# Orbital weights from the slope of a level

The lower light-blue curve in panel (a) is an $|m|=1/2$ doublet of an acceptor hole in 4H-SiC, in a six-state model with spin-orbit strength $\Lambda$ held fixed. Its energy can be read to about 0.3 meV.

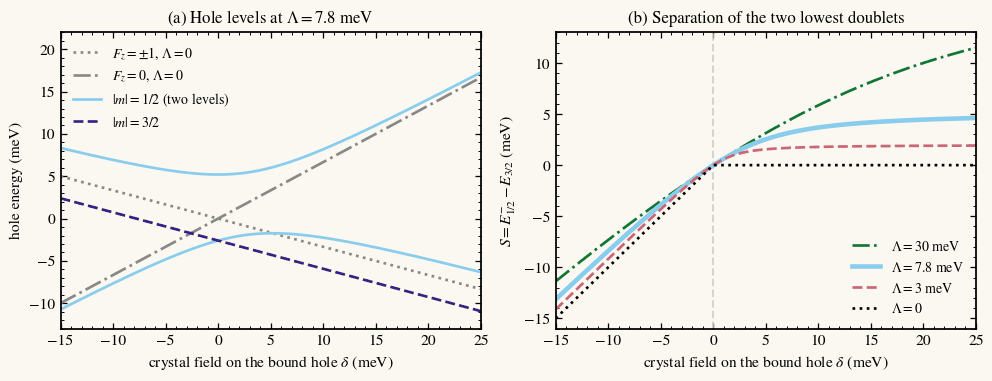

| $\delta$ interval (meV) | $E$ at ends (meV) | mean slope | mean $p_0$ |
|---|---|---:|---:|
| −15 to −5 | −10.7, −4.8 | 0.59 | 0.92 |
| −5 to 5 | −4.8, −1.7 | 0.31 | 0.64 |
| 5 to 15 | −1.7, −3.4 | −0.17 | 0.16 |
| 15 to 25 | −3.4, −6.3 | −0.29 | 0.04 |

## What the slope weighs

Here $p_0$ is the weight of $F_z=0$, with $F_z$ the orbital angular momentum (envelope plus Bloch) along c. The crystal field enters as $-\delta(F_z^2-\tfrac23)$, so the Hellmann–Feynman theorem gives

$$p_0=\frac{dE}{d\delta}+\frac13 .$$

The reading error leaves about ±0.05 on each mean.

Now find the top of the curve. There $p_0=\tfrac13$, exactly the reverse of the cubic quartet's $\tfrac23$ at $\delta=0$. The crystal-field expectation value vanishes too, so the height of the top is pure spin-orbit energy. Equal weights need a slope of $\tfrac16$: look for that point on the rising side, where the two light-blue levels come closest.